\section{Surface depletion of a polarisation-doped graded layer: an inverse problem}

A layer whose polarisation changes with depth carries a bound volume charge. If this charge is positive it can be neutralised by a slab of mobile electrons, and a barrier at the surface empties the top of that slab. We derive the width of the depleted region and the layer thickness below which no slab remains. We then infer the parameters of the layer from electrical data and follow the errors of the data into each result.

\subsection{The problem}

A Ga-polar layer of $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{N}$ lies on undoped GaN. Its aluminium fraction rises linearly from zero at the base to $x_L=0.1$ at the surface, over a thickness $L=50$~nm. A metal gate of area $A=0.0100~\mathrm{mm^2}$ covers the surface, and a separate ohmic contact reaches the electrons in the layer. A reverse bias $U\ge 0$ puts the gate at the potential $-U$ relative to that contact.

Table~\ref{tab:data} lists the small-signal capacitance $C$ at five biases. The total sheet density of electrons under the gate at zero bias is $n_{s0}=1.81 \times 10^{12}~\mathrm{cm^{-2}}$. All these data were made for the exercise and are rounded as measured values would be.

\begin{table}[h]
\centering
\caption{Capacitance of the gate against reverse bias (data made for the exercise).}
\label{tab:data}
\begin{tabular}{lccccc}
\hline
$U$ (V) & $0$ & $0.2$ & $0.4$ & $0.6$ & $0.8$ \\
$C$ (pF) & $27.53$ & $24.94$ & $23.11$ & $21.51$ & $20.27$ \\
\hline
\end{tabular}
\end{table}

We write $r_p$ for the relative standard uncertainty of a quantity $p$. Each capacitance reading has an independent error with $r_C=0.2\,\%$, and the biases are taken to be free of error. The area has $r_A=1\,\%$, the thickness $r_L=2\,\%$ and the sheet density $r_n=2\,\%$. For the permittivity we take $\varepsilon=10.4\,\varepsilon_0$, the compiled static value of GaN along the $c$ axis (Ioffe Institute). The model assigns this value to the whole structure, with an assumed uncertainty $r_\varepsilon=2\,\%$. All these errors have zero mean and are mutually independent.

The task is to find the polarisation charge of the grade, the electron density in the slab, the surface barrier and the rise of the conduction-band edge across the grade. From these follow the depletion width at zero bias and the least thickness for which a grade with the same end composition retains a slab. Each result is to be given with its uncertainty.

\subsection{Premises}

The coordinate $z$ runs along the $c$ axis, from the base of the grade at $z=0$ to the surface at $z=L$, and all quantities depend on $z$ alone. The elementary charge is $q>0$, and SI units are used. The model rests on five premises.

\begin{enumerate}
\item The polarisation at zero field, spontaneous and piezoelectric together, is linear in composition. Its $z$ component is $P_0$ in the GaN and
\begin{equation}
P(z)=P_0-\sigma\,\frac{z}{L}
\label{eq:P}
\end{equation}
in the grade, where Ga-polar growth is represented by $\sigma>0$. There are no dopants, traps or holes.
\item At fixed electrostatic potential the conduction-band edge $E_c$ rises linearly with composition, by a total of $q\Delta$ between base and surface, with $\Delta\ge0$.
\item The electrons share one Fermi level $E_F$, and their thermal, Fermi and confinement energies are set to zero. Thus $E_c=E_F$ wherever there are electrons, and there are none where $E_c>E_F$. This is the depletion approximation with sharp edges.
\item At the surface, $E_c$ lies $q\phi_b>0$ above the Fermi level of the metal. The barrier $\phi_b$ is independent of bias, and no current crosses it.
\item The GaN below the grade contains no space charge and no electric field.
\end{enumerate}

The unknown parameters are $\sigma$, $\phi_b$ and $\Delta$. The values inferred below are those of this model.

\subsection{The forward problem}

\paragraph{Field equation.}
The bound charge density is $-\mathrm{d}P/\mathrm{d}z$. By Eq.~\eqref{eq:P} it is uniform in the grade and equal to $qN$, with
\begin{equation}
N=\frac{\sigma}{qL}.
\label{eq:N}
\end{equation}
With the displacement $\varepsilon\mathcal{E}+P$, where $\mathcal{E}$ is the $z$ component of the electric field, Gauss's law for an electron density $n(z)$ reads
\begin{equation}
\varepsilon\,\frac{\mathrm{d}\mathcal{E}}{\mathrm{d}z}=q\,(N-n).
\label{eq:gauss}
\end{equation}
Define $V(z)=[E_c(z)-E_F]/q$, and denote derivatives with respect to $z$ by primes. The electrostatic energy of an electron has the slope $q\mathcal{E}$, and the composition adds the slope $q\Delta/L$. In the grade, therefore,
\begin{equation}
V'=\mathcal{E}+\frac{\Delta}{L},\qquad V''=\frac{q}{\varepsilon}\,(N-n).
\label{eq:V}
\end{equation}
The band-edge term is linear in $z$ and has disappeared from the second derivative. The bias raises the Fermi level of the metal by $qU$ above $E_F$, so premise 4 gives
\begin{equation}
V(L)=\phi_b+U.
\label{eq:top}
\end{equation}
The metal supplies whatever surface charge this condition requires, and the bound charge at $z=L$ need not be treated separately.

At the base $P$ is continuous, so there is no bound sheet charge. We allow for a sheet of electrons there, of areal density $n_{\mathrm{int}}$. The field vanishes below the base, hence $\mathcal{E}(0^+)=-qn_{\mathrm{int}}/\varepsilon$ and
\begin{equation}
V'(0^+)=\frac{\Delta}{L}-\frac{qn_{\mathrm{int}}}{\varepsilon}.
\label{eq:base}
\end{equation}

\paragraph{Slab and depletion width.}
Let electrons occupy $0<z<L-w$. There $V=0$ by premise 3, and Eq.~\eqref{eq:V} gives $n=N=\sigma/(qL)$. At the upper edge of the slab $V'$ is continuous: a sheet of electrons at that plane would make $V'$ jump from zero to a negative value, and $E_c$ would fall below $E_F$. In the depleted region $n=0$, and two integrations starting from $V=V'=0$ give
\begin{equation}
V(z)=\frac{qN}{2\varepsilon}\,(z-L+w)^2,\qquad L-w\le z\le L.
\label{eq:parabola}
\end{equation}
The surface condition \eqref{eq:top} then fixes the depletion width,
\begin{equation}
w(U)=\sqrt{\frac{2\varepsilon(\phi_b+U)}{qN}}=\sqrt{\frac{2\varepsilon L(\phi_b+U)}{\sigma}}.
\label{eq:w}
\end{equation}
The band-edge grade $\Delta$ does not appear in it.

A slab requires $w<L$. Writing $w_0=w(0)$, we find that at zero bias the slab exists only if
\begin{equation}
L>L_c=\frac{2\varepsilon\phi_b}{\sigma},\qquad\text{and then}\qquad w_0=\sqrt{L\,L_c}.
\label{eq:Lc}
\end{equation}
Thinning the grade at fixed end composition raises $N$ and shortens $w_0$, but $w_0$ falls as $\sqrt{L}$, and so the depleted fraction $w_0/L$ grows until it reaches one at $L=L_c$. For $L>L_c$ the slab is removed by the bias
\begin{equation}
U_L=\frac{\sigma L}{2\varepsilon}-\phi_b=\phi_b\left(\frac{L}{L_c}-1\right).
\label{eq:UL}
\end{equation}

\paragraph{The sheet at the base.}
The band edge is flat in the slab, so by Eq.~\eqref{eq:V} the slab contains the field $\mathcal{E}=-\Delta/L$. This field has to end on charge. Setting $V'(0^+)=0$ in Eq.~\eqref{eq:base} gives $qn_{\mathrm{int}}=\varepsilon\Delta/L$, and the total sheet density $n_s=N(L-w)+n_{\mathrm{int}}$ obeys
\begin{equation}
qn_s(U)=\sigma\left(1-\frac{w(U)}{L}\right)+\frac{\varepsilon\Delta}{L},\qquad U\le U_L.
\label{eq:ns}
\end{equation}
Thus $\Delta$ enters the number of electrons although it does not enter $w$.

For $U>U_L$ the whole grade is depleted. As long as the sheet is occupied, $V(0)=0$ and $V=V'(0^+)z+qNz^2/(2\varepsilon)$. Equations~\eqref{eq:top} and \eqref{eq:base} now give
\begin{equation}
qn_s(U)=qn_{\mathrm{int}}=\frac{\sigma}{2}-\frac{\varepsilon}{L}\,(\phi_b+U-\Delta),\qquad U_L\le U\le U_L+\Delta.
\label{eq:ns2}
\end{equation}
This joins Eq.~\eqref{eq:ns} at $U_L$ and vanishes at $U_L+\Delta$. At zero bias, and for $0<\Delta<\phi_b$, the sheet survives down to the thickness $2\varepsilon(\phi_b-\Delta)/\sigma$, which is less than $L_c$. The condition \eqref{eq:Lc} therefore concerns the electrons of the slab and not those at the base.

\paragraph{Capacitance.}
The bound charge is independent of bias, so the capacitance is $C=-qA\,\mathrm{d}n_s/\mathrm{d}U$. Equation~\eqref{eq:w} gives $\mathrm{d}w/\mathrm{d}U=\varepsilon L/(\sigma w)$, and Eq.~\eqref{eq:ns} then gives $C=\varepsilon A/w$. Consequently
\begin{equation}
\frac{1}{C^2}=a+bU,\qquad b=\frac{2L}{\varepsilon\sigma A^2},\qquad a=b\,\phi_b,\qquad U<U_L.
\label{eq:line}
\end{equation}
In the range of Eq.~\eqref{eq:ns2} the capacitance stays at the plateau value
\begin{equation}
C_L=\frac{\varepsilon A}{L}.
\label{eq:CL}
\end{equation}

\subsection{Inversion}

The given dimensions yield $C_L=18.4$~pF. Every reading in Table~\ref{tab:data} exceeds this value, so each corresponds to $w<L$ and Eq.~\eqref{eq:line} applies. Such readings determine the two numbers $a$ and $b$. However many are taken, they carry no information on $\Delta$, which has to come from $n_{s0}$.

Label the readings by $i$ and put $y_i=1/C_i^2$. To first order an error $\delta C_i$ produces $\delta y_i=-2y_i\,\delta C_i/C_i$, so the standard uncertainty of $y_i$ is $s_i=2r_Cy_i$. We minimise
\begin{equation}
\chi^2=\sum_i g_i\,(y_i-a-bU_i)^2,\qquad g_i=\frac{1}{s_i^2}.
\label{eq:chi}
\end{equation}
With the weighted sums
\begin{equation}
S=\sum_i g_i,\quad \bar U=\frac{1}{S}\sum_i g_iU_i,\quad \bar y=\frac{1}{S}\sum_i g_iy_i,\quad Q=\sum_i g_i(U_i-\bar U)^2,
\label{eq:sums}
\end{equation}
the conditions $\partial\chi^2/\partial a=\partial\chi^2/\partial b=0$ have the solution
\begin{equation}
b=\frac{1}{Q}\sum_i g_i(U_i-\bar U)\,y_i,\qquad a=\bar y-b\,\bar U.
\label{eq:fit}
\end{equation}
The data give $\bar U=0.279$~V, $a=1321.8~\mathrm{nF^{-2}}$ and $b=1392.8~\mathrm{nF^{-2}\,V^{-1}}$. Table~\ref{tab:fit} lists the residuals. Their squares sum to $\chi^2=2.5$, below the expectation value of three for five readings and two fitted parameters, so the data are consistent with the straight line.

\begin{table}[h]
\centering
\caption{Transformed data, their uncertainties and the normalised residuals of the fit.}
\label{tab:fit}
\begin{tabular}{cccc}
\hline
$U_i$ (V) & $y_i$ ($\mathrm{nF^{-2}}$) & $s_i$ ($\mathrm{nF^{-2}}$) & $(y_i-a-bU_i)/s_i$ \\
\hline
$0$ & $1319.4$ & $5.3$ & $-0.46$ \\
$0.2$ & $1607.7$ & $6.4$ & $1.14$ \\
$0.4$ & $1872.4$ & $7.5$ & $-0.88$ \\
$0.6$ & $2161.3$ & $8.6$ & $0.44$ \\
$0.8$ & $2433.8$ & $9.7$ & $-0.23$ \\
\hline
\end{tabular}
\end{table}

Solving Eq.~\eqref{eq:line} for the parameters and using Eqs.~\eqref{eq:N}, \eqref{eq:w} and \eqref{eq:Lc}, we obtain
\begin{equation}
\sigma=\frac{2L}{\varepsilon A^2b},\quad N=\frac{2}{q\varepsilon A^2b},\quad \phi_b=\frac{a}{b},\quad w_0=\varepsilon A\sqrt{a},\quad L_c=\frac{\varepsilon^2A^2a}{L}.
\label{eq:inverse}
\end{equation}
The polarisation charge is $\sigma=0.00780~\mathrm{C\,m^{-2}}$, or $\sigma/q=4.87 \times 10^{12}~\mathrm{cm^{-2}}$, and the slab has the electron density $N=9.73 \times 10^{17}~\mathrm{cm^{-3}}$. The barrier is $\phi_b=0.949$~V. It depletes the top $w_0=33.5$~nm of the grade and leaves a slab $16.5$~nm thick. The critical thickness is $L_c=22.4$~nm. Equation~\eqref{eq:UL} gives $U_L=1.17$~V, above the largest bias used, so the fitted model satisfies the condition under which it was fitted.

The reverse bias $U$ is varied in the figure, which shows $1/C^2$ for the five readings and for the fitted model with $L=50$~nm and $A=0.0100~\mathrm{mm^2}$. The readings lie on the straight line $a+bU$, along which the depletion edge moves down through the slab. At $U_L=1.17$~V the slab is gone, and the model passes to the plateau $1/C_L^2$, which lasts as long as the sheet at the base is occupied and which none of the readings reaches.

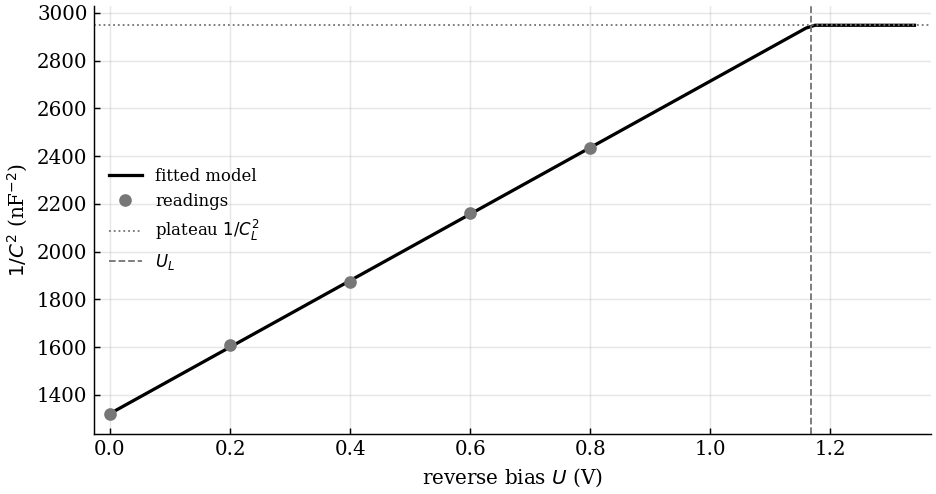

The last parameter follows from Eq.~\eqref{eq:ns} at $U=0$:
\begin{equation}
\Delta=T_1-T_2+T_3,
\label{eq:Delta}
\end{equation}
where
\begin{equation}
T_1=\frac{qLn_{s0}}{\varepsilon},\qquad T_2=\frac{\sigma L}{\varepsilon}=\frac{2L^2}{\varepsilon^2A^2b},\qquad T_3=\frac{\sigma w_0}{\varepsilon}=\frac{2L\sqrt{a}}{\varepsilon Ab}.
\label{eq:T}
\end{equation}
The three terms are $T_1=1.575$~V, $T_2=4.234$~V and $T_3=2.835$~V, and they leave $\Delta=0.18$~V. Of the electrons counted in $n_{s0}$, the slab holds $1.61 \times 10^{12}~\mathrm{cm^{-2}}$ and the sheet at the base $2.0 \times 10^{11}~\mathrm{cm^{-2}}$.

\subsection{Propagation of the errors}

\paragraph{From the readings to the line.}
We work to first order in all errors. A change of the weights shifts the fit by the product of that change and the residuals, which is of second order, so the weights are held fixed. Equations~\eqref{eq:sums} and \eqref{eq:fit} then give
\begin{equation}
\delta\bar y=\frac{1}{S}\sum_i g_i\,\delta y_i,\qquad \delta b=\frac{1}{Q}\sum_i g_i(U_i-\bar U)\,\delta y_i.
\label{eq:dfit}
\end{equation}
Let angle brackets denote the average over the errors. Independence of the readings means $\langle\delta y_i\,\delta y_j\rangle=\delta_{ij}/g_i$. Hence $\langle\delta\bar y^2\rangle=1/S$ and $\langle\delta b^2\rangle=1/Q$, while $\langle\delta\bar y\,\delta b\rangle$ vanishes because $\sum_i g_i(U_i-\bar U)=0$. With $\delta a=\delta\bar y-\bar U\delta b$ it follows that
\begin{equation}
\langle\delta a^2\rangle=\frac{1}{S}+\frac{\bar U^2}{Q},\qquad \langle\delta b^2\rangle=\frac{1}{Q},\qquad \langle\delta a\,\delta b\rangle=-\frac{\bar U}{Q}.
\label{eq:cov}
\end{equation}
The relative uncertainties are $r_a=0.34\,\%$ and $r_b=0.83\,\%$. The correlation coefficient, $\rho=\langle\delta a\,\delta b\rangle/(ab\,r_ar_b)$, is $-0.72$. It is negative because the line pivots about a point at positive bias, so that a steeper slope lowers the intercept.

\paragraph{From the line to the parameters.}
Any result $X$ is a function of $a$, $b$, $A$, $L$, $\varepsilon$ and $n_{s0}$. Define its sensitivity to one of these quantities, $p$, as $D_pX=p\,\partial X/\partial p$. Then $\delta X=\sum_p(D_pX)\,\delta p/p$. Squaring and averaging, with $a$ and $b$ as the one correlated pair, gives the variance
\begin{equation}
\begin{split}
s_X^2={}&(r_aD_aX)^2+(r_bD_bX)^2+2\rho\,r_ar_b\,(D_aX)(D_bX)\\
&+(r_AD_AX)^2+(r_LD_LX)^2+(r_\varepsilon D_\varepsilon X)^2+(r_nD_nX)^2,
\end{split}
\label{eq:var}
\end{equation}
where $D_n$ refers to $n_{s0}$. We call the first line the fit part. The errors of $A$, $L$ and $\varepsilon$ are common to all five readings and do not enter $a$ or $b$, so repeating the readings reduces the fit part and leaves the second line unchanged.

Each expression in Eq.~\eqref{eq:inverse} is a product of powers, for which $D_pX/X$ is the exponent of $p$. Table~\ref{tab:err} collects these exponents and the resulting uncertainties.

\begin{table}[h]
\centering
\caption{Exponents $D_pX/X$ and relative uncertainties $s_X/X$ from Eq.~\eqref{eq:var}.}
\label{tab:err}
\begin{tabular}{lccccccc}
\hline
$X$ & $a$ & $b$ & $A$ & $L$ & $\varepsilon$ & fit part (\%) & total (\%) \\
\hline
$\sigma$ & $0$ & $-1$ & $-2$ & $1$ & $-1$ & $0.83$ & $3.6$ \\
$N$ & $0$ & $-1$ & $-2$ & $0$ & $-1$ & $0.83$ & $2.9$ \\
$\phi_b$ & $1$ & $-1$ & $0$ & $0$ & $0$ & $1.1$ & $1.1$ \\
$w_0$ & $1/2$ & $0$ & $1$ & $0$ & $1$ & $0.17$ & $2.2$ \\
$L_c$ & $1$ & $0$ & $2$ & $-1$ & $2$ & $0.34$ & $4.9$ \\
$L/L_c$ & $-1$ & $0$ & $-2$ & $2$ & $-2$ & $0.34$ & $6.0$ \\
\hline
\end{tabular}
\end{table}

The barrier is the distance from the origin to the point where the line cuts the bias axis, and it is independent of $A$, $L$ and $\varepsilon$. Its relative variance is
\begin{equation}
r_\phi^2=r_a^2+r_b^2-2\rho\,r_ar_b,
\label{eq:rphi}
\end{equation}
which the negative correlation enlarges, and the result is $\phi_b=(0.949\pm0.010)$~V. For the polarisation charge the second line of Eq.~\eqref{eq:var} dominates. Error-free capacitance readings would lower its uncertainty from $3.56\,\%$ to $3.46\,\%$ and no further.

The critical thickness shows why the correlations between inferred parameters must be kept. If the fit errors of $\phi_b$ and $\sigma$ were inserted into $L_c=2\varepsilon\phi_b/\sigma$ as though independent, they would give $(r_\phi^2+r_b^2)^{1/2}=1.4\,\%$. Both parameters are proportional to $1/b$, however, and the slope cancels from their ratio. The correct fit part is $r_a$, smaller by a factor of $4.1$. With all errors included,
\begin{equation}
w_0=(33.5\pm0.8)~\mathrm{nm},\qquad L_c=(22.4\pm1.1)~\mathrm{nm}.
\label{eq:results}
\end{equation}
We test the criterion $L>L_c$ on the ratio $L/L_c$, whose exponent of $L$ includes the dependence of the inferred $L_c$ on $L$. The last row of Table~\ref{tab:err} gives $L/L_c=2.23\pm0.13$, which exceeds one by more than five standard uncertainties.

\paragraph{The band-edge grade.}
Each of the three terms in Eq.~\eqref{eq:T} is a product of powers, so the sensitivities of $\Delta$ are
\begin{equation}
\begin{aligned}
D_a\Delta&=\tfrac12T_3, & D_b\Delta&=T_2-T_3, & D_A\Delta&=2T_2-T_3,\\
D_L\Delta&=T_1-2T_2+T_3, & D_\varepsilon\Delta&=-D_L\Delta, & D_n\Delta&=T_1.
\end{aligned}
\label{eq:sens}
\end{equation}
Their scale is set by the terms $T_1$, $T_2$ and $T_3$, each of which is more than five times $\Delta$ itself. The contributions to $s_\Delta$ are $8.8$~mV from the fit, $31$~mV from the sheet density, $56$~mV from the area, $81$~mV from the thickness and $81$~mV from the permittivity. Added in quadrature they give
\begin{equation}
\Delta=(0.18\pm0.13)~\mathrm{V}.
\label{eq:Dresult}
\end{equation}
This lies less than two standard uncertainties from zero. The data that fix $\sigma$, $\phi_b$ and $L_c$ to within a few per cent thus fail to establish a band-edge grade, because $\Delta$ is found from the small difference between the measured sheet density and the calculated content of the slab. Its uncertainty does not feed back into $w_0$ or $L_c$, which do not contain it.

\subsection{A reading that would improve the inference}

The two largest contributions to $s_\Delta$ come from $L$ and $\varepsilon$. These enter Eq.~\eqref{eq:T} through the ratio $L/\varepsilon$, which by Eq.~\eqref{eq:CL} equals $A/C_L$. One further reading on the plateau of the model, at a bias between $U_L$ and $U_L+\Delta$, would therefore replace both:
\begin{equation}
\Delta=\frac{qAn_{s0}}{C_L}-\frac{2}{bC_L^2}+\frac{2\sqrt{a}}{bC_L},\qquad \frac{L}{L_c}=\frac{1}{aC_L^2}.
\label{eq:plateau}
\end{equation}
The sensitivities of $\Delta$ to $a$, $b$ and $n_{s0}$ are those of Eq.~\eqref{eq:sens}. The sensitivity to the area drops to $T_1$, and the sensitivity to the new reading is $-(T_1-2T_2+T_3)$. If $C_L$ is read with the same relative uncertainty $r_C$ as the other capacitances, and the central values stay as found above, the uncertainty of $\Delta$ becomes $0.037$~V, smaller than in Eq.~\eqref{eq:Dresult} by a factor of $3.5$. Its largest part then comes from the sheet density. The ratio $L/L_c$ becomes a function of capacitances alone, and its relative uncertainty falls from $6.0\,\%$ to $(r_a^2+4r_C^2)^{1/2}=0.53\,\%$.